# Onset of proximity-effect resistance in a spiral turn: limits and scaling

## Model and conventions

I model one turn as a long straight strip along $z$, of width $w$ along $x$ and thickness $t$ along $y$, with the origin at its centre. The metal is nonmagnetic and obeys Ohm's law with conductivity $\sigma$. I take the substrate as insulating and nonmagnetic and drop displacement currents, so the substrate does not enter the field equations. Phasors are peak amplitudes with time factor $e^{i\omega t}$. All turns carry the same current $I$, taken real. The other turns act as a prescribed source of a uniform normal field $B_y=bI$, with $b$ real and independent of frequency.

With a vector potential $A$ along $z$ and $B_y=-\partial A/\partial x$, the current density obeys

$$J=\sigma(E_0-i\omega A),\qquad A=-bIx-\frac{\mu_0}{2\pi}\int J(x',y')\ln\frac{r}{w}\,dx'dy'. \tag{1}$$

Here $r$ is the distance between source point and field point, and the constant $E_0$ is fixed by the total current. I define the resistance per unit length $R$ so that $RI^2/2$ is the mean power dissipated per unit length of this strip. With $R_{dc}=1/(\sigma wt)$ and angle brackets for the average over the cross-section,

$$F\equiv\frac{R}{R_{dc}}=\left\langle\left|\frac{Jwt}{I}\right|^2\right\rangle .$$

## Dimensional analysis and symmetry

Equation (1) is linear, so $F$ does not depend on $I$. It depends on the six quantities $\sigma,\omega,\mu_0,b,w,t$, whose units are built from length, time and resistance. By the Buckingham theorem three groups remain, and I choose

$$\Omega=\mu_0\sigma\omega wt=\frac{2wt}{\delta^2},\qquad \beta=\frac{bw}{\mu_0},\qquad \tau=\frac tw, \tag{2}$$

where $\delta=\sqrt{2/(\mu_0\sigma\omega)}$ is the skin depth. The frequency variable $\Omega$ compares the reactance per unit length $\omega\mu_0$ with $R_{dc}$. The field variable $\beta$ compares the applied field with the scale $\mu_0I/w$ of the strip's own field.

The cross-section is symmetric under $x\to-x$. The solution of (1) therefore splits into an even part, which carries $I$ and is independent of $b$, and an odd part, which is proportional to $b$ and carries no net current. Their cross term averages to zero, so at every frequency

$$F=S(\Omega,\tau)+\beta^2Q(\Omega,\tau). \tag{3}$$

I call $S-1$ the self term and $\beta^2Q$ the proximity term. Equation (3) settles the dependence on $\beta$ and shows that the sign of $b$ drops out.

## Low frequency at any aspect ratio

At zero frequency the current is uniform and the potential is

$$A_0=-I\left(bx+\frac{\mu_0}{2\pi}\varphi\right),$$

where $\varphi(x,y)$ is the average of $\ln(r/w)$ over the source points. One iteration of (1) at fixed total current gives

$$J=\frac{I}{wt}-i\omega\sigma\,(A_0-\langle A_0\rangle)+O(\omega^2).$$

The first-order current is in quadrature with the uniform one. The second-order current has zero mean, so its product with the uniform current averages to zero. Reversing $\omega$ conjugates $J$, which makes $F$ even in $\omega$. Hence

$$F=1+(\sigma\omega wt)^2\,\mathrm{Var}(A_0/I)+O(\omega^4),$$

with the variance taken over the cross-section. Since $\langle x^2\rangle=w^2/12$ and $\varphi$ is even in $x$,

$$F=1+\frac{\sigma^2\omega^2b^2t^2w^4}{12}+a(\tau)\,\Omega^2+O(\Omega^4),\qquad a=\frac{\mathrm{Var}\,\varphi}{4\pi^2}. \tag{4}$$

The second term is the onset law of the proximity effect. It equals $\beta^2\Omega^2/12$ at any aspect ratio. It contains no $\mu_0$ at given $b$, because it is the loss of eddy currents driven by the applied field before their own field acts back. The self term is of the same order in frequency, so I need its coefficient to know which of the two leads.

For $\tau\to0$ I put $\xi=\tfrac12+x/w$ and integrate the logarithm across the width:

$$\varphi_0=\xi\ln\xi+(1-\xi)\ln(1-\xi)-1 .$$

Its mean is $-3/2$ and its variance is $7/12-\pi^2/18$. Therefore

$$a_0\equiv a(0)=\frac{21-2\pi^2}{144\pi^2}, \tag{5}$$

which is 8.87 × 10⁻⁴.

For the thickness correction, let source and field point differ in height by $w\Delta$. At distances from the edges large compared with $w\Delta$, the integral of the logarithm across the width exceeds $\varphi_0$ by

$$\pi|\Delta|-\frac{\Delta^2}{2}\left(\frac1\xi+\frac1{1-\xi}\right).$$

The first term does not depend on $\xi$. It has no covariance with $\varphi_0$ and changes the variance at order $\tau^2$. In the second term $\Delta^2$ averages to $\tau^2/6$, and $\varphi_0-\langle\varphi_0\rangle$ tends to $1/2$ at both edges. Cutting off the two edge integrals at a distance of order $\tau$ gives the covariance $-(\tau^2/12)\ln(1/\tau)$. The variance changes by twice this amount, so

$$a(\tau)=a_0-\frac{\tau^2\ln(1/\tau)}{24\pi^2}+O(\tau^2). \tag{6}$$

There is no term linear in $\tau$. Exchanging $w$ and $t$ shifts $\varphi$ by a constant and leaves its variance unchanged. Thus $a(\tau)=a(1/\tau)$, and (6) with $\tau$ replaced by $1/\tau$ covers tall conductors.

## Thin strip: where screening sets in

I now take $t\ll w$ and $t\ll\delta$ and treat the strip as a current sheet. With $u=2x/w$ and $k=Jwt/I$, equation (1) becomes

$$k+i\Omega Lk=C_0+\frac{i\Omega\beta u}{2},\qquad (Lk)(u)=-\frac1{4\pi}\int_{-1}^{1}k(u')\ln|u-u'|\,du', \tag{7}$$

where the constant $C_0$ enforces $\langle k\rangle=1$. I write $\tilde Lk=Lk-\langle Lk\rangle$. On functions of zero mean, $\tilde L$ is symmetric, and it is positive because $\langle k\tilde Lk\rangle$ is proportional to a magnetic energy. Splitting $k=k_e+\beta k_o$ by parity gives

$$k_e=1-i\Omega(1+i\Omega\tilde L)^{-1}\tilde L1,\qquad k_o=\frac{i\Omega}{2}(1+i\Omega\tilde L)^{-1}u,$$

where $\tilde L1$ is the operator applied to the constant function.

Let $\psi_n$ be the odd eigenfunctions, with $\langle\psi_n^2\rangle=1$ and eigenvalues $\lambda_n$. The weights $\rho_n=3\langle u\psi_n\rangle^2$ sum to one, and

$$Q=\langle|k_o|^2\rangle=\frac{\Omega^2}{12}\sum_n\frac{\rho_n}{1+\Omega^2\lambda_n^2}. \tag{8}$$

The first correction to the onset law needs the moment $\sum_n\rho_n\lambda_n^2=3\langle(Lu)^2\rangle$. Integration by parts gives

$$Lu=\frac{u+(1-u^2)\,\mathrm{artanh}\,u}{4\pi}.$$

The three terms in the square of the numerator average to $1/3$, $1/3$ and $2\pi^2/45-1/3$. Consequently

$$Q=\frac{\Omega^2}{12}\left[1-\frac{\Omega^2}{\Omega_s^2}+O(\Omega^4)\right],\qquad \Omega_s^2=\frac{240\pi^2}{15+2\pi^2}. \tag{9}$$

The screening crossover lies at $\Omega_s$ = 8.26. The condition that the eddy currents be too weak to alter the field is thus $\Omega\ll\Omega_s$. It contains the product $wt/\delta^2$ and does not contain $b$. At the crossover $t^2/\delta^2=\Omega_s\tau/2$, so a strip of small aspect ratio screens while it is still thinner than the skin depth.

Each denominator in (8) is at least one, and $1/(1+X)$ is convex for $X\ge0$. Jensen's inequality then gives bounds that hold at every $\Omega$ in the sheet model:

$$\frac{\Omega^2/12}{1+\Omega^2/\Omega_s^2}\le Q\le\frac{\Omega^2}{12}. \tag{10}$$

The onset law is an upper bound on the proximity term, and it exceeds that term by a fraction of at most $\Omega^2/\Omega_s^2$.

## Thin strip: strong screening

For large $\Omega$ I first replace $i\Omega$ in (7) by a real positive $p$, and continue back at the end. As $p\to\infty$ the term $k$ drops out away from the edges. The operator $L$ maps $1/\sqrt{1-u^2}$ to a constant and $u/\sqrt{1-u^2}$ to $u/4$, so

$$k_e\to\frac{2}{\pi\sqrt{1-u^2}},\qquad k_o\to\frac{2u}{\sqrt{1-u^2}}. \tag{11}$$

Both profiles behave as $C/\sqrt s$ at a small distance $s=1-|u|$ from an edge. Their squares have logarithmically divergent integrals, so I have to resolve the edge layer.

At wavenumber $q$ the operator $L$ has the Fourier symbol $1/(4|q|)$. The symbol of $1+pL$ is then $K=(1+\ell|q|)/(\ell|q|)$, with layer width $\ell=4/p$. In the Wiener–Hopf factorisation $K=K_+K_-$ on the half-line, $|K_+|^2=K$ for real $q$. The solution that stays finite at the edge has a transform proportional to $1/(qK_+)$. Matching it to $C/\sqrt s$ fixes

$$|\hat k(q)|^2=\frac{\pi C^2}{|q|\,(1+\ell|q|)} .$$

I insert a convergence factor $e^{-\eta s}$ with $\eta\ell\ll1$ and use Parseval's theorem:

$$\int_0^\infty k^2e^{-2\eta s}ds\simeq C^2\int_0^\infty\frac{dq}{\sqrt{q^2+\eta^2}\,(1+\ell q)}\simeq C^2\ln\frac{2}{\eta\ell}.$$

The bare profile $C/\sqrt s$, cut off at $s_c$, gives $-C^2[\gamma+\ln(2\eta s_c)]$ for the same integral, where $\gamma$ is Euler's constant. The two agree for $s_c=e^{-\gamma}/p$. With this cutoff the profiles (11) yield

$$\langle k_e^2\rangle\simeq\frac{2}{\pi^2}(\ln2p+\gamma),\qquad \langle k_o^2\rangle\simeq2(\ln2p+\gamma-2).$$

To return to real frequency I use the function

$$Z(p)=\langle k^2\rangle+p\langle kLk\rangle-p\beta\langle uk\rangle ,$$

which is analytic off the negative real axis. Averaging (7) against $k$ and against $k^*$ shows that $F=\mathrm{Re}\,Z(i\Omega)$. Equation (7) also makes $Z$ stationary under changes of $k$ at fixed mean, so $d(Z/p)/d(1/p)=\langle k^2\rangle$.

If $\langle k^2\rangle\simeq c_1\ln p+c_2$, integration gives $Z\simeq c_3p+c_1\ln p+c_1+c_2$ with real $c_3$. The term $c_3p$ has no real part at $p=i\Omega$, and I obtain

$$S\simeq\frac{2}{\pi^2}(\ln2\Omega+\gamma+1),\qquad Q\simeq2(\ln2\Omega+\gamma-1). \tag{12}$$

The quadratic growth has turned into a logarithm, and the constants are its leading corrections.

In physical units the edge layer has width $2w/\Omega=\delta^2/t$. The sheet description requires this to be large compared with $t$, which is again $t\ll\delta$. The range of (12) is therefore $\Omega_s\ll\Omega\ll2/\tau$, and its upper end is the crossover $t=\delta$. When $\delta$ is small against both $t$ and $w$, the current occupies a surface layer with the frequency-independent distribution of a perfect conductor. Then $R\propto1/(\sigma\delta)$, and $F\propto\Omega^{1/2}$ at fixed $\beta$ and $\tau$.

## Thin strip: between the limits

For intermediate $\Omega$ I expand in Legendre polynomials $P_n(u)$. Their Fourier transforms are spherical Bessel functions, and the Weber–Schafheitlin integral gives the coefficient of $P_m$ in $LP_n$:

$$L_{mn}=\frac{2m+1}{\pi\,(m+n)(m+n+2)\,[1-(m-n)^2]}$$

for even $m+n>0$. The coefficient vanishes for odd $m+n$. The matrix of $\tilde L$ is the part with $m,n\ge1$. With $G=(1+\Omega^2\tilde L^2)^{-1}$,

$$Q=\frac{\Omega^2}{12}G_{11},\qquad S=1+\Omega^2\sum_{m,n\ge2}L_{0m}G_{mn}L_{n0}. \tag{13}$$

I keep 20 polynomials of each parity. This reproduces the coefficients in (5) and (9). At $\Omega$ = 1000 it gives $Q$ = 14.33 and $S$ = 1.864, against 14.36 and 1.860 from (12). Both pairs agree within one percent.

How does the proximity term pass from the square law to the logarithm? The plot shows $Q$ from (13), which in the sheet model depends on $\Omega$ alone, together with the two bounds (10) and the strong-screening form (12). The full result bends away from the onset law as $\Omega$ nears $\Omega_s$ = 8.26 and stays close to the lower bound up to that crossover; beyond it the bound levels off, while $Q$ keeps rising and approaches the logarithm.

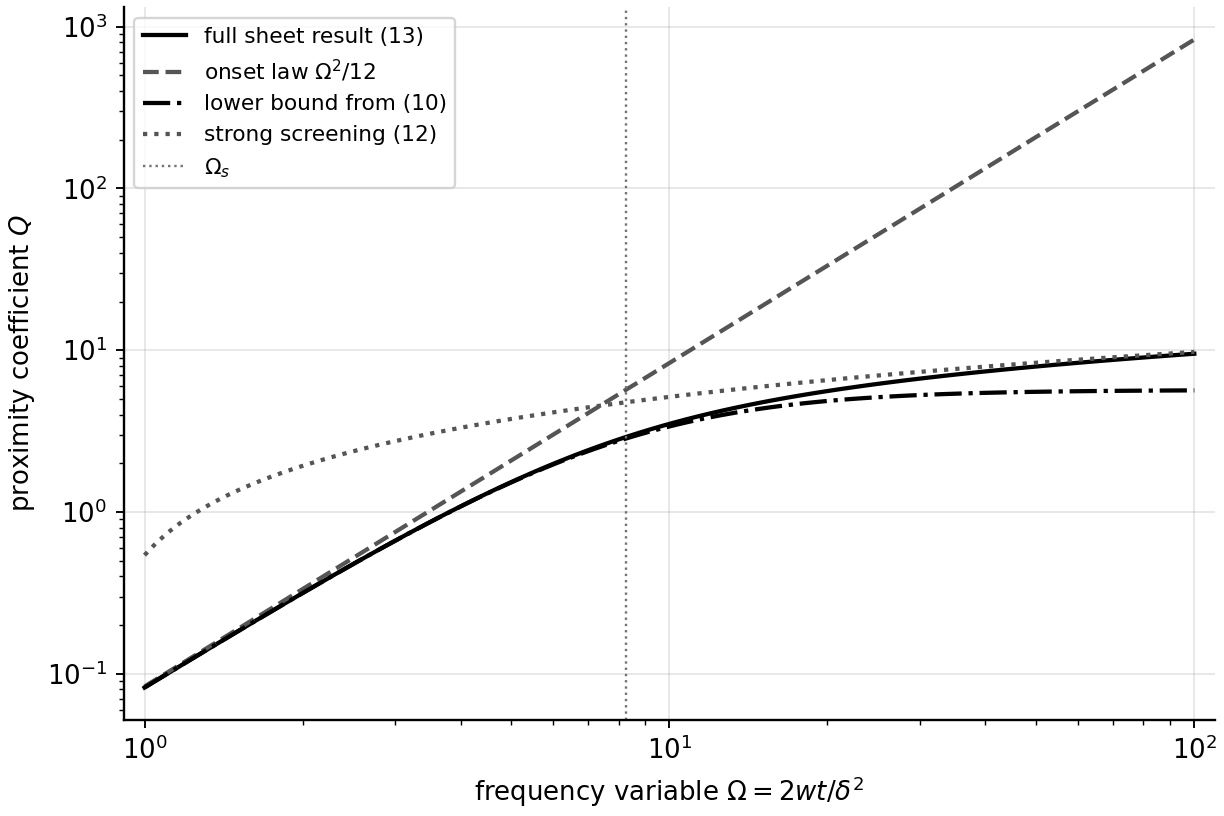

## Tall conductor

For $\tau\gg1$ I drop the end regions and treat the conductor as a slab of thickness $w$ with the applied field parallel to its faces. The diffusion equation gives, for the field that belongs to the odd current,

$$B_y=bI\,\frac{\cosh\kappa x}{\cosh(\kappa w/2)},\qquad \kappa=\frac{1+i}{\delta}.$$

I insert $J=\mu_0^{-1}\,dB_y/dx$ in the definition of $F$ and write $\nu=w/\delta=\sqrt{\Omega/2\tau}$. The result is

$$Q=2\tau^2\nu\,\frac{\sinh\nu-\sin\nu}{\cosh\nu+\cos\nu}. \tag{14}$$

For small $\nu$ the fraction is $(\nu^3/6)(1-17\nu^4/420+\dots)$, so

$$Q=\frac{\Omega^2}{12}\left[1-\frac{17\,\Omega^2}{1680\,\tau^2}+\dots\right].$$

The leading term agrees with (4). The crossover has moved to $\Omega/\tau$ = 9.94, a condition on $w/\delta$ alone. For large $\nu$, equation (14) tends to $\sqrt2\,\tau^{3/2}\Omega^{1/2}$ with relative corrections of order $e^{-\nu}$. The slab passes from the square law to the square root without a logarithmic range.

## Weak and strong applied field

I return to the thin strip. At low frequency the ratio of the proximity term to the self term is $\beta^2/(12a_0)$. They are equal at $|\beta|=\beta_c$, where

$$\beta_c=\sqrt{\frac{21-2\pi^2}{12\pi^2}},$$

which is 0.103. For $|\beta|\ll\beta_c$ the excess resistance is the self term with relative correction $\beta^2/\beta_c^2$. For $|\beta|\gg\beta_c$ it is the proximity term with relative correction $\beta_c^2/\beta^2$. The short form $F\simeq1+\sigma^2\omega^2b^2t^2w^4/12$ therefore describes the excess under two conditions: $\Omega\ll\Omega_s$ and $|\beta|\gg\beta_c$. In the logarithmic range, (12) moves the balance of the two terms toward $|\beta|=1/\pi$.

A second crossover in $\beta$ decides whether the proximity term can grow large before screening begins. Let $\Omega_1$ be defined by $\beta^2Q=1$, where the proximity loss equals the dc loss. It is unique, since every term of (8) increases with $\Omega$. The onset law puts it at $\sqrt{12}/|\beta|$, which coincides with $\Omega_s$ when $|\beta|$ equals $\beta_s=\sqrt{12}/\Omega_s$ = 0.420. Inverting (9) and (12) gives

$$\Omega_1\simeq\frac{\sqrt{12}}{|\beta|}\left(1+\frac{\beta_s^2}{2\beta^2}\right)\quad(|\beta|\gg\beta_s),$$

$$\Omega_1\simeq\frac12\exp\left(1-\gamma+\frac1{2\beta^2}\right)\quad(|\beta|\ll\beta_s).$$

The second form requires $\Omega_1\ll2/\tau$.

## Scaling with the layout

Under the two conditions of the short form,

$$R=\frac1{\sigma tw}+\frac{\sigma\omega^2b^2tw^3}{12}.$$

At fixed $b$, $t$ and $\omega$ this has its minimum at

$$w_*=\sqrt{\frac{2}{\sigma\omega|b|t}},\qquad F(w_*)=\frac43. \tag{15}$$

There $|\beta|\Omega=2$. The minimum lies in the unscreened range if $|\beta|$ at that width is large compared with $2/\Omega_s$ = 0.242.

To tie $b$ to a layout, I model one side of the spiral as $N$ long parallel coplanar turns at pitch $d>w$ and leave out the remaining sides. I replace the other turns by line currents and use their field at the centre of turn $j$. Summing the fields $\mu_0I/(2\pi md)$ of lines $m$ pitches away gives

$$|\beta_j|=\frac{w}{2\pi d}\,\left|H_{N-j}-H_{j-1}\right|, \tag{16}$$

where $H_n$ is the harmonic number and $H_0=0$. The field is largest at the two end turns and grows logarithmically with $N$ there. Since $H_7/(2\pi)<\beta_s$, no turn of such a bundle reaches $\beta_s$ for $N\le8$.

Equation (16) also shows that the power of $w$ in the onset law depends on what is held fixed. At fixed pitch and thickness the proximity term grows as $w^4$. If pitch and width are scaled together at fixed thickness, $\beta$ is constant and the term grows as $w^2$. If the thickness is scaled too, $\beta$ and $\tau$ are both constant, and every crossover frequency varies as the inverse square of the size.

## Numbers for a gold spiral on GaAs at 5 GHz

I represent the gold by a model metal with an assumed conductivity of 4.0 × 10⁷ S/m, so the resistances and crossover frequencies below belong to the model. I take four turns with $w$ = 10 µm, $t$ = 0.5 µm and $d$ = 15 µm, at $f=\omega/2\pi$ = 5 GHz.

I represent the GaAs by the insulating, nonmagnetic substrate of the model. The numbers below rest on the premises that displacement currents are dropped and that all four turns carry the same current at each frequency.

The scales are $\delta$ = 1.13 µm and $R_{dc}$ = 5 Ω/mm, and the groups are $\Omega$ = 7.90 and $\tau$ = 0.050. The logarithmic thickness term in (6) amounts to 3.6 percent of $a_0$. Screening sets in at 5.23 GHz, and $t=\delta$ is reached at 25.3 GHz. The operating point thus lies within a tenth of the screening crossover, with the strip thinner than the skin depth.

Equation (16) gives $|\beta|$ = 0.195 for the two end turns, or $|b|$ = 0.0244 T/A, and $|\beta|$ = 0.0531 for the two middle turns. The end turns lie between $\beta_c$ and $\beta_s$, and the middle turns lie below $\beta_c$.

To test the uniform-field premise for an end turn, I keep the full potential of the three line currents. The coefficient of $\Omega^2$ in (4) then becomes

$$\frac1{4\pi^2}\,\mathrm{Var}\left[\varphi_0+\sum_{m=1}^{3}\ln\frac{md-x}{w}\right].$$

This is 0.00393, against $\beta^2/12+a_0$ = 0.00404 for the uniform field.

The table is for an end turn in the uniform field. Its last three columns come from (13).

| $f$ (GHz) | $\Omega$ | onset law $\beta^2\Omega^2/12$ | lower bound from (10) | $\beta^2Q$ | $S-1$ | $F$ |
|---|---|---|---|---|---|---|
| 1 | 1.58 | 0.00786 | 0.00759 | 0.00759 | 0.00219 | 1.010 |
| 2 | 3.16 | 0.0315 | 0.0274 | 0.0275 | 0.00849 | 1.036 |
| 5 | 7.90 | 0.197 | 0.103 | 0.105 | 0.0439 | 1.149 |
| 10 | 15.8 | 0.786 | 0.169 | 0.186 | 0.114 | 1.300 |

By (10), the onset law overestimates the proximity term by at most a tenth up to 1.65 GHz. At 5 GHz it overestimates it by a factor of 1.88. Extrapolated, it would make the proximity loss equal to the dc loss at 11.3 GHz, which is beyond the screening crossover and so outside its range. The width $w_*$ = 11.4 µm from (15) is outside that range too, since it corresponds to $\Omega$ = 9.01, above $\Omega_s$.

With screening included, the sheet model at 5 GHz gives $R$ = 5.74 Ω/mm for an end turn, where the proximity term exceeds the self term. It gives $R$ = 5.26 Ω/mm for a middle turn, where the self term is the larger. Averaged over four turns of equal length, $R/R_{dc}$ = 1.100.